\section*{Cooling an oxide etched by adsorbed HF: which way does the rate move?}

\subsection*{The model}

HF molecules arrive at an oxide surface with flux $J$. The surface has $N$ adsorption sites per unit area, of which a fraction $\theta$ is occupied. A molecule that meets an empty site sticks, and one that meets an occupied site returns to the gas. An adsorbed molecule either reacts or desorbs, by independent first-order processes with rate constants
\begin{equation}
k_r=\nu_r e^{-\beta E_r},\qquad k_d=\nu_d e^{-\beta E_d},\qquad \beta=\frac{1}{k_BT},
\label{eq:rates}
\end{equation}
where $T$ is the surface temperature. The positive barriers $E_r$, $E_d$ and the prefactors $\nu_r$, $\nu_d$ are independent of temperature and coverage, and $J$ is held fixed when $T$ changes. Products leave at once, and the model has no other removal channel. For the overall reaction $\mathrm{SiO_2+4\,HF\rightarrow SiF_4+2\,H_2O}$, an HF consumption rate $r$ per unit area gives the etch rate $v=r/(4n)$, with $n$ the number density of $\mathrm{SiO_2}$ units. A $\mathrm{PF_3}$ additive enters through one premise: it lowers $E_r$ and leaves every other parameter unchanged.

The following parameters are assumed, so all numerical results belong to the model: $E_d=0.40$~eV, $E_r=0.45$~eV without additive, $E_r=0.37$~eV with it, $\nu_r=\nu_d=10^{13}\ \mathrm{s^{-1}}$, $N=5 \times 10^{14}\ \mathrm{cm^{-2}}$ and $n=2 \times 10^{22}\ \mathrm{cm^{-3}}$. The flux is $J=10^{17}\ \mathrm{cm^{-2}\,s^{-1}}$. The cooling step used throughout runs from $T_1=300$~K to $T_2=240$~K.

\subsection*{The tool for the predictions}

\begin{quote}
\textbf{Stop and predict.} A molecule has just adsorbed. If both rate constants are doubled, does its chance of reacting change?
\end{quote}

It does not: the molecule leaves sooner, but the odds between its two exits stay the same. It is still adsorbed after a time $t$ with probability $e^{-(k_r+k_d)t}$, and then reacts within $dt$ with probability $k_r\,dt$. Its reaction probability is therefore
\begin{equation}
p=\int_0^\infty k_r e^{-(k_r+k_d)t}\,dt=\frac{k_r}{k_r+k_d}=\frac{1}{1+g\,e^{\beta\Delta}},
\label{eq:p}
\end{equation}
with $\Delta=E_r-E_d$ and $g=\nu_d/\nu_r$. Equal prefactors mean $g=1$.

In the steady state adsorption balances loss, $J(1-\theta)=N(k_r+k_d)\theta$, so that
\begin{equation}
\theta=\frac{J}{J+N(k_r+k_d)},\qquad r=Nk_r\theta=(1-\theta)\,pJ.
\label{eq:steady}
\end{equation}
We call the limit $\theta\to0$, in which $r=pJ$, \emph{supply-limited}. Questions 1 to 4 use this limit. By Eq.~(\ref{eq:steady}) the full rate is lower by the fraction $\theta$, which is at most $0.48\,\%$ in those four cases.

Define the apparent activation energy of a positive quantity $X$ as
\begin{equation}
E_{\mathrm{app}}[X]=-\frac{\partial\ln X}{\partial\beta}=k_BT^2\,\frac{\partial\ln X}{\partial T}.
\label{eq:def}
\end{equation}
A negative value means that $X$ grows on cooling. Differentiating $\ln p=-\ln(1+ge^{\beta\Delta})$ gives
\begin{equation}
E_{\mathrm{app}}[p]=\frac{g\,e^{\beta\Delta}}{1+g\,e^{\beta\Delta}}\,\Delta=(1-p)(E_r-E_d).
\label{eq:main}
\end{equation}
The barrier difference fixes the sign. The factor $1-p$, the fraction of adsorbed molecules lost to desorption, scales the size.

For a finite step, write $p_1=p(T_1)$ and $p_2=p(T_2)$. Equation~(\ref{eq:p}) gives $ge^{\beta_1\Delta}=(1-p_1)/p_1$, and inserting this into $p_2$ yields the factor by which cooling multiplies the supply-limited rate:
\begin{equation}
G=\frac{p_2}{p_1}=\frac{1}{p_1+(1-p_1)\,e^{(\beta_2-\beta_1)\Delta}}.
\label{eq:gain}
\end{equation}

\subsection*{Question 1: cool the surface, with HF alone}

\begin{quote}
\textbf{Stop and predict.} Without additive, $E_r>E_d$. Does the etch slow down? If so, does it slow as much as $k_r$ does?
\end{quote}

\emph{Reasoning.} The process with the higher barrier loses more on cooling. Here that is the reaction, so the odds shift toward desorption and the etch slows. But desorption slows as well, and each molecule has longer to react. The etch rate should fall much less than $k_r$.

\emph{Calculation.} At $T_1$, $p_1=0.126$ and $E_{\mathrm{app}}[p]=+43.7$~meV, less than a tenth of $E_r$. The cooling step divides $k_r$ by $77.6$, yet Eq.~(\ref{eq:gain}) gives $G=0.648$. The etch rate falls from $1.58$ to $1.02$~nm/s.

\subsection*{Question 2: add $\mathrm{PF_3}$, then cool}

\begin{quote}
\textbf{Stop and predict.} The additive brings $E_r$ below $E_d$. What happens to the rate at $T_1$? What does cooling do now, given that it still slows the reaction step?
\end{quote}

\emph{Reasoning.} At fixed temperature a lower barrier favours reaction:
\begin{equation}
\frac{\partial\ln p}{\partial E_r}=-\beta(1-p)<0.
\label{eq:barrier}
\end{equation}
The additive therefore speeds the etch. Desorption now has the higher barrier, so cooling suppresses it more than it suppresses reaction. A larger share of the same supply reacts, and the etch should speed up on cooling.

\emph{Calculation.} At $T_1$ the additive raises $p$ to $0.761$, multiplying the rate by $6.03$. Equation~(\ref{eq:main}) gives $E_{\mathrm{app}}[p]=-7.16$~meV. Cooling raises $p$ to $0.810$ and the etch rate from $9.52$ to $10.1$~nm/s, a gain of $6.4\,\%$.

The form $r=Nk_r\theta$ gives the same answer. The step divides $k_r$ by $35.8$, but it multiplies the mean residence time $1/(k_r+k_d)$ by $38.1$. In the supply-limited regime $\theta$ is proportional to that time, so the growth in coverage outweighs the loss in $k_r$. We call this case, with additive and $g=1$, the reference case. Each remaining question starts from it.

\subsection*{Question 3: lower the barrier further}

\begin{quote}
\textbf{Stop and predict.} Suppose more additive lowers $E_r$ to an assumed $0.30$~eV. Does the apparent activation energy become more negative?
\end{quote}

\emph{Reasoning.} The two factors in Eq.~(\ref{eq:main}) compete. The difference $E_d-E_r$ grows linearly, while $1-p$ eventually falls exponentially. Cooling works by rescuing molecules that would have desorbed, and when nearly all react there are few left to rescue. The response must pass through a maximum.

\emph{Calculation.} With $x=\beta(E_d-E_r)>0$,
\begin{equation}
-\beta E_{\mathrm{app}}[p]=\frac{g\,x}{e^x+g}.
\label{eq:scaled}
\end{equation}
This vanishes at $x=0$ and as $x\to\infty$. Its derivative is zero where $(x-1)e^x=g$, that is, at $x=1+W(g/e)$, where $W$ is the principal branch of the Lambert function, defined by $We^W=z$ for argument $z$. There $e^x+g=xe^x$, so Eq.~(\ref{eq:scaled}) equals $ge^{-x}=x-1$. At a given temperature the most negative value is thus
\begin{equation}
E_{\mathrm{app}}^{\mathrm{min}}=-k_BT\,W(g/e).
\label{eq:bound}
\end{equation}
For $g=1$, $W(1/e)=0.278$, so at $T_1$ the bound is $-7.20$~meV, reached at $E_d-E_r=33.1$~meV. The reference case lies close to this optimum and the new barrier lies beyond it. The rate at $T_1$ rises to $12.2$~nm/s, with $p_1=0.980$, but $E_{\mathrm{app}}[p]$ shrinks to $-2.05$~meV and the cooling gain to $1.3\,\%$. The etch is faster and less sensitive to temperature.

\subsection*{Question 4: make the prefactors unequal}

\begin{quote}
\textbf{Stop and predict.} With $g=1$, could any amount of cooling double the rate? Now reduce $\nu_r$ so that $g$ takes the assumed value $100$. Do the rate and the cooling gain move in the same direction?
\end{quote}

\emph{Reasoning.} For $g=1$ and $E_r<E_d$, Eq.~(\ref{eq:p}) gives $p_1>1/2$. Since $p_2<1$, the gain obeys $G<1/p_1<2$, and doubling is impossible. Reducing $\nu_r$ leaves $\Delta$, and hence the sign, unchanged. It lowers $p$, which slows the etch but leaves more desorbing molecules to rescue. The rate should fall and the gain should rise.

\emph{Calculation.} Now $p_1=0.0309$, and the rate at $T_1$ is $0.387$~nm/s. The apparent activation energy is $-29.1$~meV, close to the full difference $\Delta=-30$~meV, and the cooling gain is $32.3\,\%$. As $g\to\infty$, $p_1\to0$ and Eq.~(\ref{eq:gain}) approaches its ceiling for these barriers and temperatures, $G=e^{-(\beta_2-\beta_1)\Delta}=1.34$.

\subsection*{Question 5: keep cooling}

\begin{quote}
\textbf{Stop and predict.} In the reference case $p$ tends to 1 as $T$ falls. Does the etch rate keep rising? If it turns over, must the surface be nearly full at the turning point?
\end{quote}

\emph{Reasoning.} Longer residence fills the sites, and a full surface reacts at the rate $Nk_r$, which falls on cooling. The rate must have a maximum. The opposing effect carries the whole barrier $E_r$, whereas the benefit carries a fraction of the small difference $E_d-E_r$. A small coverage should be enough to cancel the benefit.

\emph{Calculation.} Keeping $\theta$ finite, Eq.~(\ref{eq:steady}) rearranges to
\begin{equation}
\frac{1}{r}=\frac{1}{pJ}+\frac{1}{Nk_r}.
\label{eq:series}
\end{equation}
The two terms make up the fractions $1-\theta$ and $\theta$ of the sum. Differentiation weights their activation energies by those fractions:
\begin{equation}
E_{\mathrm{app}}[r]=(1-\theta)(1-p)(E_r-E_d)+\theta E_r.
\label{eq:full}
\end{equation}
The steady-state balance gives $(1-\theta)(1-p)=\theta Nk_d/J$, so
\begin{equation}
E_{\mathrm{app}}[r]=\theta\left[E_r-\frac{Nk_d}{J}\,(E_d-E_r)\right].
\label{eq:bracket}
\end{equation}
Because $k_d$ falls steadily on cooling, the bracket changes sign once, at
\begin{equation}
T^*=\frac{E_d}{k_B\ln\left[\displaystyle\frac{N\nu_d\,(E_d-E_r)}{J\,E_r}\right]},
\label{eq:tstar}
\end{equation}
provided that $E_r<E_d$ and the argument of the logarithm exceeds 1. Cooling speeds the etch above $T^*$ and slows it below.

In the reference case $T^*=210$~K and the peak rate is $10.4$~nm/s, at a coverage of just $1.3\,\%$. At $170$~K the coverage is $62\,\%$ and the rate is $4.18$~nm/s, below its value at $T_1$. Equation~(\ref{eq:tstar}) does not contain $\nu_r$, so Question 4 has the same $T^*$, while the barrier of Question 3 gives $197$~K. Both values lie below $T_2$, so the signs found in Questions 2 to 4 survive at finite coverage.

With additive the etch rate climbs gently on cooling, passes through a broad maximum and then drops steeply as the sites fill, whereas with HF alone it falls throughout. The figure shows $v=r/(4n)$ from Eq.~(\ref{eq:steady}) against $T$, at $g=1$ and $J=10^{17}\ \mathrm{cm^{-2}\,s^{-1}}$, for HF alone ($E_r=0.45$~eV), the reference case ($0.37$~eV) and more additive ($0.30$~eV). The vertical line marks $T^*$ of the reference case; with more additive the curve is higher and flatter, and its drop comes at a lower temperature.

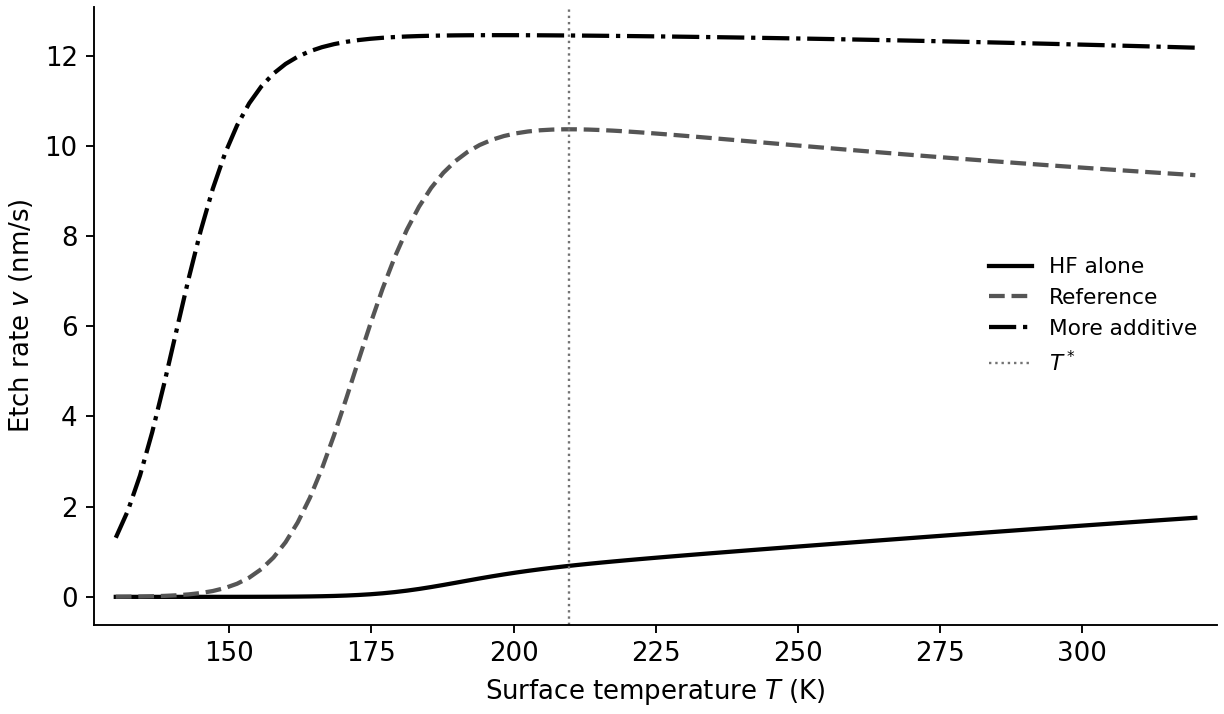

\subsection*{Question 6: raise the HF supply}

\begin{quote}
\textbf{Stop and predict.} Multiply $J$ by $m=10$. Does $p$ change? Does the best temperature move up or down?
\end{quote}

\emph{Reasoning.} The flux is absent from Eq.~(\ref{eq:p}), so $p$ and $E_{\mathrm{app}}[p]$ stay the same. While the sites are mostly empty, the rate grows almost in proportion to the flux. The sites also start to fill at a shorter residence time, so $T^*$ should rise and the cooling gain should shrink.

\emph{Calculation.} With $\theta$ the coverage before the change, Eq.~(\ref{eq:steady}) gives
\begin{equation}
\frac{r(mJ)}{r(J)}=\frac{m}{1+(m-1)\theta}.
\label{eq:flux}
\end{equation}
This factor is $9.998$ at $T_1$ and $9.915$ at $T_2$. The cooling gain, now evaluated with finite coverage, drops from $6.3\,\%$ to $5.4\,\%$. The logarithm in Eq.~(\ref{eq:tstar}) decreases by $\ln m$, and $T^*$ rises by $24$~K to $234$~K.

\subsection*{Question 7: move to the bottom of a deep hole}

Return to the original flux and the limit $\theta\to0$. Let the oxide form the bottom of a straight hole of high aspect ratio, with flux $J$ at the mouth and a flux $J_b$ taken as uniform over the bottom. The molecules do not collide with one another, and the sidewalls re-emit them diffusely without consuming any. A molecule entering either end reaches the other with a temperature-independent probability $K$, here assumed to be $0.05$.

\begin{quote}
\textbf{Stop and predict.} Is the cooling gain at the bottom larger or smaller than on the open surface? Does cooling help the bottom to keep pace with the open surface?
\end{quote}

\emph{Reasoning.} A molecule that desorbs from the bottom is likely to be sent back by the walls for another attempt. Desorption then costs little, so suppressing it should gain little. The open surface benefits more, and the bottom should fall further behind.

\emph{Calculation.} The bottom receives fresh molecules and returning ones, $J_b=KJ+(1-K)(1-p)J_b$. Solving for $J_b$ gives the bottom rate
\begin{equation}
r_b=pJ_b=w\,pJ,\qquad w=\frac{K}{K+(1-K)p},
\label{eq:hole}
\end{equation}
where $w$ is the ratio of the bottom rate to the open-surface rate. Since $\partial\ln r_b/\partial\ln p=1-(1-K)p/[K+(1-K)p]=w$, the chain rule gives
\begin{equation}
E_{\mathrm{app}}[r_b]=w\,(1-p)(E_r-E_d).
\label{eq:holeE}
\end{equation}
The hole preserves the sign and reduces the apparent activation energy by the same factor as it reduces the rate. At $T_1$, $w=0.0647$ and $E_{\mathrm{app}}[r_b]=-0.46$~meV. The cooling step speeds the bottom by $0.39\,\%$, against $6.4\,\%$ on the open surface, and $w$ falls to $0.0610$. The response to the additive is damped too: at $T_1$ it multiplies the bottom rate by $1.33$, against $6.03$ on the open surface. For $0<K<1$, Eq.~(\ref{eq:hole}) makes $r_b$ an increasing and $w$ a decreasing function of $p$. Any change that raises $p$ at fixed $J$ and $K$ therefore etches the bottom faster while making it lag further behind the open surface.